# Choosing an impurity for a level above the band

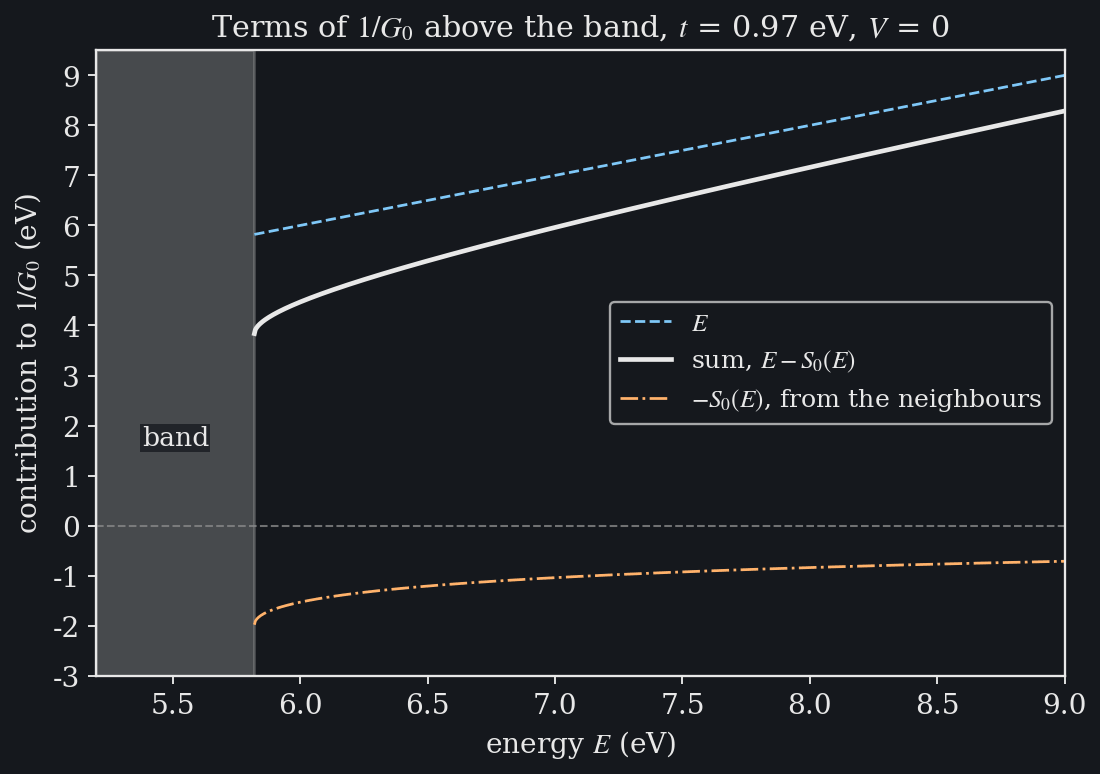

**Need.** A single impurity in a simple cubic crystal must hold a bound level at least 1.0 eV above the band edge, but below 8.0 eV. At least 75% of the electron's probability must sit on the impurity site. Four impurities are available, raising the site energy by $V$ = 4.5, 5.5, 6.5 or 7.5 eV.

The tight-binding model has one orbital per site and nearest-neighbour hopping $t$ = 0.97 eV. The impurity changes only its own site energy. $G_0$ is the unperturbed crystal's Green function on that site, and $S_0$ is the contribution from coupling to its neighbours.

**Place the level.** A bound level occurs where $1/G_0(E)=V$. Treat the vertical axis as a scale for $V$: go across at each candidate's height to the white curve, then down to the energy axis. All four candidates bind a level, since each lies above the white curve's starting point, but only one meets both energy limits.

**Choose $V$ = 6.5 eV.** Its level clears each energy limit by about 0.6 eV. Reading the white curve at the two limits gives an allowed range of $V$ from about 5.7 to 7.2 eV, so the choice tolerates an error of roughly 0.7 eV either way.

**Estimate the probability on the site.** This isn't plotted, but the white curve's slope contains it:

$$P_{\text{site}}=\frac{1}{d(E-S_0)/dE}$$

Between 7.0 and 8.0 eV the white curve rises by about 1.2 eV, so

$$P_{\text{site}}\approx\frac{1}{1.2}\approx0.83.$$

The requirement is met with about 8 percentage points to spare.

The dashed blue line alone has slope 1, which would mean an electron entirely on the impurity. The extra 0.2 comes from the orange curve's rise and is the ratio of probability outside the site to probability on it. Towards the band edge that curve steepens: a shallower level spreads further into the crystal.

Timing: a run of the calculation behind this needed 0.49 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
